Apparent activation energy of plastic strain relaxation with continuous or preset loop sources

1. Premises and conventions

A Ge-rich SiGe film of fixed thickness h lies on a thick Ge(001) substrate and is annealed at a fixed temperature T. The film is under biaxial tension and relaxes by dislocation half-loops. Each half-loop consists of a misfit segment at the interface and two threading arms that join the segment to the film surface. The derivation uses the following premises.

(a) The excess stress, defined as the biaxial film stress minus the threshold stress for misfit extension, is constant during the anneal and the same at all temperatures compared. Section 6 relaxes the constancy during the anneal.

(b) The two arms of a half-loop glide in opposite directions along the misfit line, each with speed v and unchanging shape. They are neither blocked nor annihilated, and they do not reach the film edge.

(c) The misfit segment of a loop has zero length when the loop reaches the interface. The age of the loop is counted from that moment, and the plastic strain from earlier slip is neglected.

(d) The loops are divided equally between the two in-plane ⟨110⟩ line directions, and each has the sense that relieves the misfit.

(e) Continuous sources deliver J loops per unit area and unit time. Preset sources deliver Nₛ loops per unit area, all at t = 0. Here the preset sources are surface particles, each of which launches one loop.

(f) With β = 1/(k_B T), the rates follow

v = v₀ exp(−Q_v β),  J = J₀ exp(−Q_n β).

The prefactors v₀ and J₀, the energies Q_v and Q_n, and the density Nₛ do not depend on temperature.

The plastic strain ε_p is the positive in-plane strain relieved along each ⟨110⟩ direction. The time at which it reaches a chosen value ε* is t*. The apparent activation energy is defined by

E = d ln t*/dβ at fixed ε*.  (1)

With this sign, a process that becomes faster on heating has E > 0.

2. Plastic strain from misfit length

Take x along [110], y along [1̄10] and z along the film normal. Consider a misfit segment of length ℓ along y, with Burgers vector (a/2)[101], where a is the cubic lattice parameter. The line and the Burgers vector both lie in the (111̄) plane, because [111̄] is perpendicular to both. This is the glide plane. The component of the Burgers vector along x is

b_p = (a/2)[101]·[110]/√2 = a/(2√2).  (2)

Let n_x be the magnitude of the x component of the unit normal to the glide plane. Since the plane contains y, its width between interface and surface is h/n_x. By premise (b) each arm moves by translation, so growth of the misfit segment from zero to ℓ adds the slipped area S = ℓh/n_x.

In a film of area A and volume Ah, slip by the Burgers vector over the area S produces the mean plastic strain

b_p n_x S/(Ah) = b_p ℓ/A

along x. The inclination of the glide plane has cancelled. The same segment produces no normal strain along y, because the normal of its glide plane has no y component.

Let Λ be the total misfit length per unit area. By premise (d), half of it runs along y and relieves strain along x, and the other half relieves strain along y. Therefore

ε_p = b_p Λ/2.  (3)

3. Strain as a function of time

A loop of age τ has a misfit segment of length 2vτ, because each arm has travelled vτ. If N(t) loops per unit area are present, the misfit length grows as dΛ/dt = 2vN. Inserting this in (3) gives

dε_p/dt = b_p v N(t).  (4)

The factor 2 for the two arms cancels the factor 1/2 for the two line directions. N counts half-loops; a count of threading arms would be 2N.

Preset sources. Here N = Nₛ from t = 0, and integration of (4) from zero strain gives

ε_p = Nₛ v b_p t.  (5)

Continuous sources. Here N = Jt, since no loops are present at t = 0 and none disappear. Integration gives

ε_p = J v b_p t²/2.  (6)

The same result follows from a sum over ages. Loops that arrive between t′ and t′ + dt′ number J dt′ per unit area and contribute b_p v(t − t′)J dt′ at time t. The integral over t′ from 0 to t is (6). One power of t comes from the number of loops and the other from their growth.

4. Apparent activation energies

Solving (5) for the time at which ε_p = ε* gives

t*_preset = ε*/(Nₛ v b_p).  (7)

In ln t*, the sole temperature-dependent term is −ln v, whose derivative with respect to β is Q_v. Thus

E_preset = Q_v.  (8)

Solving (6) and taking the positive root gives

t*_cont = √[2ε*/(J v b_p)].  (9)

The temperature-dependent part of ln t* is now −(ln J + ln v)/2, so that

E_cont = (Q_n + Q_v)/2.  (10)

The factor 1/2 comes from the square root in (9), and hence from the quadratic growth of strain with time. The difference between the two energies is

E_cont − E_preset = (Q_n − Q_v)/2.

Continuous sources therefore give the larger apparent energy when Q_n > Q_v, and the smaller one when Q_n < Q_v.

The energy also depends on which quantity is held fixed. At a fixed time, (6) gives −d ln ε_p/dβ = Q_n + Q_v, whereas (5) gives Q_v. At a fixed strain, the strain rate for continuous sources follows from dε_p/dt = J v b_p t with t taken from (9):

dε_p/dt = √(2 J v b_p ε*).  (11)

Its activation energy is again (Q_n + Q_v)/2. For preset sources the strain rate is Nₛ v b_p, with activation energy Q_v. Plotted against β, ln ε_p at fixed time thus has the slope −(Q_n + Q_v) for continuous sources and −Q_v for preset sources, whereas ln t* at fixed strain has the slopes (Q_n + Q_v)/2 and Q_v.

5. Both kinds of source together

If particles launch Nₛ loops at t = 0 and nucleation adds J loops per unit area and time, then N = Nₛ + Jt. Equation (4) integrates to

ε* = b_p v(Nₛ t* + J t*²/2).  (12)

The positive root of this quadratic equation is

t* = {√[Nₛ² + 2Jε*/(b_p v)] − Nₛ}/J.

Multiplying numerator and denominator by the sum of the square root and Nₛ gives

t* = 2ε*/(b_p v{Nₛ + √[Nₛ² + 2Jε*/(b_p v)]}).  (13)

Setting J = 0 in (13) recovers (7), and setting Nₛ = 0 recovers (9).

For Nₛ > 0 and J > 0, define the dimensionless quantities

g = Jε*/(b_p v Nₛ²),  s = √(1 + 2g).  (14)

The root then reads t* = (Nₛ/J)(s − 1). Its logarithm is differentiated term by term. From premise (f), −d ln J/dβ = Q_n and dg/dβ = g(Q_v − Q_n). Since s² = 1 + 2g, it follows that ds/dβ = g(Q_v − Q_n)/s. Hence

E = Q_n + g(Q_v − Q_n)/[s(s − 1)].

Substituting g = (s − 1)(s + 1)/2 cancels the factor s − 1:

E = Q_n + (Q_v − Q_n)(s + 1)/(2s)
  = (Q_n + Q_v)/2 + (Q_v − Q_n)/(2s).  (15)

As g tends to zero, s tends to 1 and E tends to Q_v. As g grows without bound, E tends to (Q_n + Q_v)/2. For finite positive g and Q_n ≠ Q_v, the apparent energy lies strictly between these two values, because 0 < 1/s < 1.

The share of the strain contributed by nucleated loops is the second term of (12) divided by the sum. With Jt*/Nₛ = s − 1 it becomes

φ = (s − 1)/(s + 1).  (16)

If Q_n > Q_v, heating increases g, and with it s and φ. The apparent energy then rises with temperature from the preset value towards the continuous value, although Q_n and Q_v are constants.

6. Stress that falls during relaxation

At fixed thickness the threshold stress is fixed, while the film stress falls as ε_p grows. Suppose that the stress dependence separates from the temperature dependence. The speed is then v w(ε_p) and the nucleation rate is J j(ε_p), where v and J are the rates at the initial excess stress. The functions w and j do not depend on temperature, are continuous and positive up to ε*, and equal 1 at ε_p = 0.

For preset sources, dε_p/dt = Nₛ b_p v w(ε_p). Separation of variables gives

t* = [1/(Nₛ v b_p)] ∫₀^ε* dε/w(ε).  (17)

For continuous sources the two equations are

dN/dt = J j(ε_p),  dε_p/dt = b_p v w(ε_p) N.

Dividing the first by the second gives N dN/dε_p = J j/(b_p v w). Integration from N = 0 yields

N² = [2J/(b_p v)] I(ε_p),  I(ε) = ∫₀^ε [j(ε′)/w(ε′)] dε′.

Inserting N in the strain equation and integrating once more gives

t* = [1/√(2 J v b_p)] ∫₀^ε* dε/[w(ε)√I(ε)].  (18)

The integral converges at its lower limit, because I(ε) approaches ε there. The integrals in (17) and (18) contain no temperature. Results (8) and (10) therefore hold unchanged for separable rates, and the falling stress alters the time by a temperature-independent factor.

As a specific case, let both rates be proportional to the excess stress. The film stress falls by Mε_p, where M is the biaxial modulus. With an initial excess stress σ_x, this means w = j = 1 − Mε_p/σ_x. Define r = Mε*/σ_x, with r < 1. The time is then longer than at constant stress by the factors

preset: F_preset = −ln(1 − r)/r,
continuous: F_cont = artanh(√r)/√r.  (19)

The first follows from (17) directly. In (18), I(ε) = ε, and the substitution ε = ε*z² turns the ratio to (9) into ∫₀¹ dz/(1 − rz²), which is the second factor.

The modulus follows from the free surface. For equal in-plane elastic strains e and normal strain e_z, zero normal stress requires C₁₁e_z + 2C₁₂e = 0. The in-plane stress (C₁₁ + C₁₂)e + C₁₂e_z is then Me, with

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.  (20)

7. Numerical illustration: Ge-rich SiGe on Ge with surface particles

The model film is annealed at T₁ = 800 K or T₂ = 850 K, and the target plastic strain is ε* = 10⁻⁴. The following parameters are assumed:

lattice parameter a = 0.56 nm
particle density Nₛ = 10⁵ cm⁻²
arm speed at T₁, v = 1000 nm s⁻¹
nucleation rate at T₁, J = 100 cm⁻² s⁻¹
glide energy Q_v = 1.6 eV
nucleation energy Q_n = 3.0 eV

Equation (2) gives b_p = 0.198 nm. Premise (f) gives v = 3920 nm s⁻¹ and J = 1290 cm⁻² s⁻¹ at T₂.

Times to ε* at constant excess stress:

Particles without nucleation, from (7): 505 s at T₁ and 129 s at T₂.
Nucleation without particles, from (9): 1010 s at T₁ and 141 s at T₂.
Particles and nucleation, from (13): 418 s at T₁ and 83.7 s at T₂.

The energy obtained from two temperatures is

E₁₂ = ln(t*₁/t*₂)/(β₁ − β₂),

which is the mean of (1) over the interval of β. For the three cases it is:

Particles without nucleation: 1.60 eV, equal to Q_v.
Nucleation without particles: 2.30 eV, equal to (Q_n + Q_v)/2.
Particles and nucleation: 1.88 eV.

In the combined case, (14) gives s = 1.42 at T₁ and s = 2.08 at T₂. By (16), nucleated loops supply 17.3 % of the strain at T₁ and 35.1 % at T₂. The local energy from (15) rises accordingly from 1.81 eV to 1.96 eV, and the two-temperature value lies between them.

Particles and nucleation together are compared with each source alone in a plot of t* against β, at ε* = 10⁻⁴ and with the assumed parameters above. The combined curve lies close to that for particles alone at large β and approaches that for nucleation alone at small β. The slope of ln t* is the apparent energy E, so the combined curve steepens on heating, from near Q_v towards (Q_n + Q_v)/2.

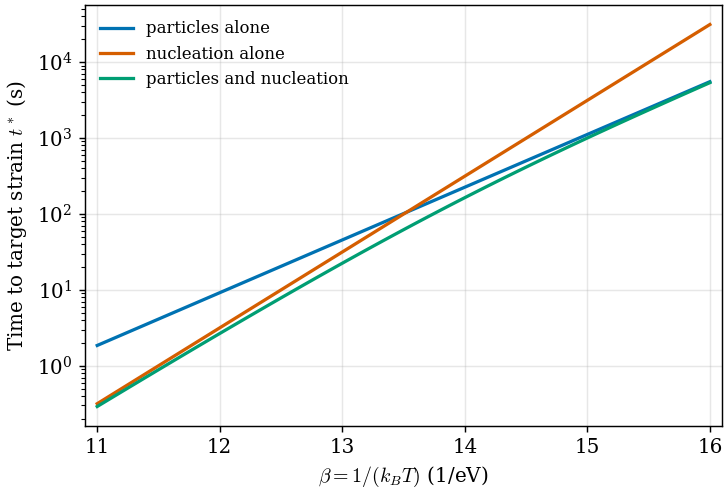

With particles alone, each arm travels v t* = ε*/(Nₛ b_p) = 0.505 mm by the time the target strain is reached. This distance is the same at both temperatures, and premise (b) requires unobstructed glide over it.

For the effect of falling stress, the film is assigned the elastic constants of Ge, C₁₁ = 129 GPa and C₁₂ = 48 GPa (compiled values, Råsander 2015, temperature not stated). This assignment is an assumption of the model. Equation (20) gives M = 141 GPa, so the target strain lowers the film stress by 14.1 MPa. For an assumed initial excess stress of 400 MPa, r = 0.0353. If both rates are proportional to the excess stress, (19) lengthens the time by 1.81 % for particles alone and by 1.20 % for nucleation alone. These factors are the same at T₁ and T₂, so the corresponding apparent energies remain 1.60 eV and 2.30 eV.